# Vertex against Z: how a quasiparticle band responds

## Conventions and model

- $T=0$, $\hbar=1$; energies are measured from the chemical potential. $G^{-1}=\omega-\xi_k-\Sigma$.
- $Z^{-1}=1-\partial\Sigma/\partial\omega$ at $k_F$, $\omega=0$.
- $\Gamma=-\delta G^{-1}/\delta\phi$ is the proper density vertex, with $\phi$ the total potential energy. Without interaction $\Gamma=1$.
- GW0: self-consistent $G$, fixed $W_0$, no vertex. GW: $W$ is also rebuilt from the bubble $GG$. GWΓ: the vertex is included.

Model: a wiring metal with one isotropic band and a self-energy independent of $k$. Assumed parameters:

- occupied width before dynamic correlation: $B=$ 2 eV
- plasmon energy: $\Omega=$ 4 eV
- coupling: $\lambda=$ 0.5

The internal electron of $\Sigma$ is placed at the Fermi level, with equal shares for the empty and the occupied side:
$$\Sigma(\omega)=\frac{w\lambda\Omega^2}{2}\left[\frac1{\omega-\Omega}+\frac1{\omega+\Omega}\right]=\frac{w\lambda\Omega^2\,\omega}{\omega^2-\Omega^2}.$$
The factor $w$ is the weight of the internal line times its vertex. Closure premise: a dressed line enters with its coherent weight $Z$, and the vertex with its low-frequency value.

## The result used

A uniform total potential $\phi e^{-i\omega t}$ multiplies $G(t,t')$ by a phase factor. To first order in $\phi$,
$$G(\varepsilon)\,\Gamma\,G(\varepsilon+\omega)=\frac{G(\varepsilon)-G(\varepsilon+\omega)}{\omega}
\;\Rightarrow\;
\Gamma=1-\frac{\Sigma(\varepsilon+\omega)-\Sigma(\varepsilon)}{\omega}.$$
With $q\to0$ first and $\omega\to0$ second, at $k_F$:
$$\Gamma^\omega=1/Z,\qquad Z\,\Gamma^\omega=1 .$$

**In $GW\Gamma$:** one coherent line, one vertex, so $w=1$.

**In $GG\Gamma$:** two coherent lines and one vertex give $Z^2/Z=Z$. The incoherent pairs supply the missing factor. Let $K$ be the pair $GG$, $J$ the irreducible interaction, and $\Gamma=1+JK\Gamma$. Split $K=K^\omega+\Delta K$, where $K^\omega$ is the limit above. Then
$$P=P^\omega+\Gamma^\omega\,\Delta K\,\Gamma .$$
Charge conservation gives $P^\omega=0$. To first order in $\Delta K$ both ends carry $1/Z$, and the coherent weight is $Z^2\cdot Z^{-2}=1$.

## Question

Start from $w=1$, which in this model is both G0W0 and GWΓ. Predict the sign and size of the change in $Z$, in the occupied bandwidth $D$ and in the satellite weight $1-Z$ at $k_F$ when

1. $G_0$ is replaced by $G$ without a vertex (GW0);
2. the vertex is then restored;
3. $\lambda$ is raised to 0.8, with and without the vertex;
4. the polarisation is also built from dressed lines without a vertex (GW).
5. Separately: how does $Z\Gamma$ change when the transfer frequency rises from 0 to 0.3 $\Omega$?

## Reasoning

**1.** The weight falls from $w=1$ to $w=Z<1$. The slope of $\Sigma$ shrinks, so $Z$ rises and the satellites lose weight. The band bottom lies at $-D=-x\Omega$ with
$$x\left(1+\frac{w\lambda}{1-x^2}\right)=\frac B\Omega,\qquad 0<x<1 .$$
The left side grows with $x$ and with $w$. A smaller $w$ therefore means a larger $x$: the band widens.

**2.** $w=Z\Gamma^\omega=1$. All three changes are undone.

**3.** $Z$ falls in both cases. Without the vertex, a smaller $Z$ also weakens the internal line, which opposes the fall. The relative drop is smaller than with the vertex.

**4.** Take one $k$ and spin, with spectral weights $a_i$ at occupied and $a_j$ at empty energies, and $\Delta_{ij}=\varepsilon_j-\varepsilon_i>0$. The bubble at $q=0$ is
$$P_b=\sum_{ij}a_ia_j\frac{2\Delta_{ij}}{\omega^2-\Delta_{ij}^2}\;\to\;\frac{2M_k}{\omega^2}\quad(\omega\to\infty),\qquad M_k=\sum_{ij}a_ia_j\Delta_{ij}.$$
$M_k>0$ as soon as the state has weight on both sides of the Fermi level. The f-sum rule demands $nq^2/(m\omega^2)$ for the total, which vanishes at $q=0$. The bubble violates it by an excess.

Consequence for $W=v_q/(1-v_qP)$ with $v_q=e^2/(\epsilon_0q^2)$:

- Let $M$ be the sum of $M_k$ over $k$ and spin per volume. The bubble puts a plasma pole at $\omega_q^2=2v_qM$, so $\omega_q\propto1/q$ for $q\to0$.
- In a translation-invariant electron liquid the conserving $P=nq^2/(m\omega^2)$ keeps $\omega_q$ finite.
- A pole at $\omega_q$ has squared coupling $v_q\omega_q/2$ and adds $v_q/(2\omega_q)$ to $\lambda$. This scales as $1/q^2$ in the conserving case and as $1/q$ for the bubble.

The long-wavelength share of $\lambda$ drops. The model represents this by an assumed factor 0.7 on $\lambda$ at unchanged $\Omega$, with $w=Z$ as in GW0. Prediction: $Z$ and $D$ rise beyond their GW0 values, and the satellites weaken further.

**5.** For $w=1$ and an electron at the Fermi level, $\Gamma=1+\lambda/(1-\omega^2/\Omega^2)$. It grows with $\omega$ below $\Omega$, so $Z\Gamma$ rises above 1.

## Calculation

At $k_F$ the self-energy gives $1/Z=1+w\lambda$.

- With vertex, $w=1$: $Z=1/(1+\lambda)$.
- Without vertex, $w=Z$: $\lambda Z^2+Z-1=0$, hence
$$Z=\frac{\sqrt{1+4\lambda}-1}{2\lambda}.$$

The equation for $x$ then gives $D=x\Omega$:

| Case | $\lambda$ | $Z$ | $D$ (eV) | $1-Z$ |
|---|---|---|---|---|
| G0W0, GWΓ | 0.5 | 0.667 | 1.28 | 0.333 |
| GW0 | 0.5 | 0.732 | 1.41 | 0.268 |
| GWΓ, raised $\lambda$ | 0.8 | 0.556 | 1.07 | 0.444 |
| GW0, raised $\lambda$ | 0.8 | 0.656 | 1.26 | 0.344 |
| GW, reduced $\lambda$ | 0.350 | 0.785 | 1.51 | 0.215 |

**Change 1.** $Z$ rises by 9.81 %, and the band widens by 9.83 %.

**Change 2.** The first row returns.

**Change 3.** Differentiation gives
$$\frac{d\ln Z}{d\lambda}=-\frac1{1+\lambda}\ \text{(vertex)},\qquad -\frac1{1+2\lambda+\lambda Z}\ \text{(no vertex)}.$$
The second is smaller in magnitude for every $\lambda>0$. Over the full step $Z$ drops by 16.7 % with the vertex and by 10.4 % without.

With the vertex against without it, the coherent weight $Z$ at $k_F$ is plotted over the coupling $\lambda$, the only parameter on which it depends here. Both curves fall, but the one without the vertex falls more slowly, and the gap between them widens as $\lambda$ grows.

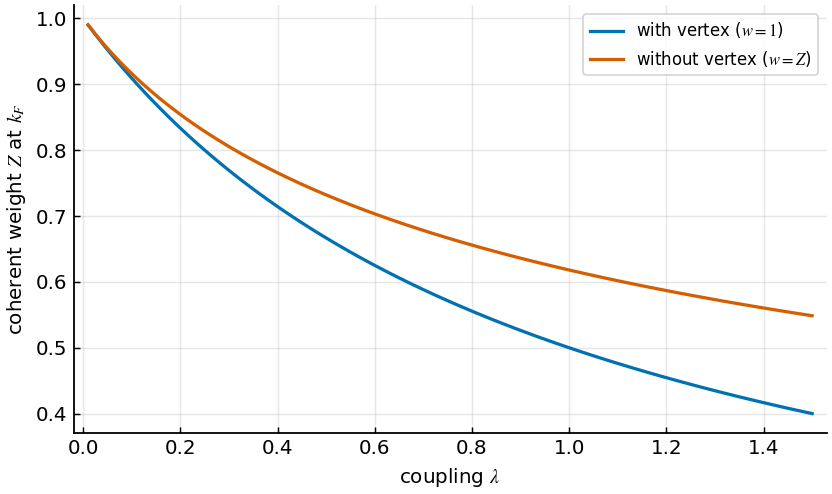

**Change 4.** Relative to G0W0 the band is wider by 17.9 %. For the f-sum excess, insert the GW0 propagator at the original $\lambda$ into the bubble. Just inside $k_F$ its poles are

- weight $Z$ at $0^-$;
- weight $(1-Z)/2$ at each of $\pm\Omega/\sqrt Z$.

The two kinds of transition add up to
$$M_k=\frac{\Omega}{\sqrt Z}\left[\frac{Z(1-Z)}2+\frac{(1-Z)^2}{2}\right]=\frac{\Omega(1-Z)}{2\sqrt Z}.$$
This is 0.626 eV for the state at $k_F$. All $M_k$ are non-negative, so no other state can cancel it, while charge conservation requires a total of zero.

**Change 5.**
$$Z\Gamma=\frac{1+\lambda/(1-\omega^2/\Omega^2)}{1+\lambda}$$
The value at the raised frequency is 1.033.

## Reading the signs

Within the closure, dressing $G$ alone counts the loss of coherent weight without its compensation. Larger $Z$, wider band and weaker satellites follow together from $w<1$. The vertex restores $w=1$. A dressed bubble without it breaks the f-sum rule and, through the reduced $\lambda$, pushes all three further in the same direction.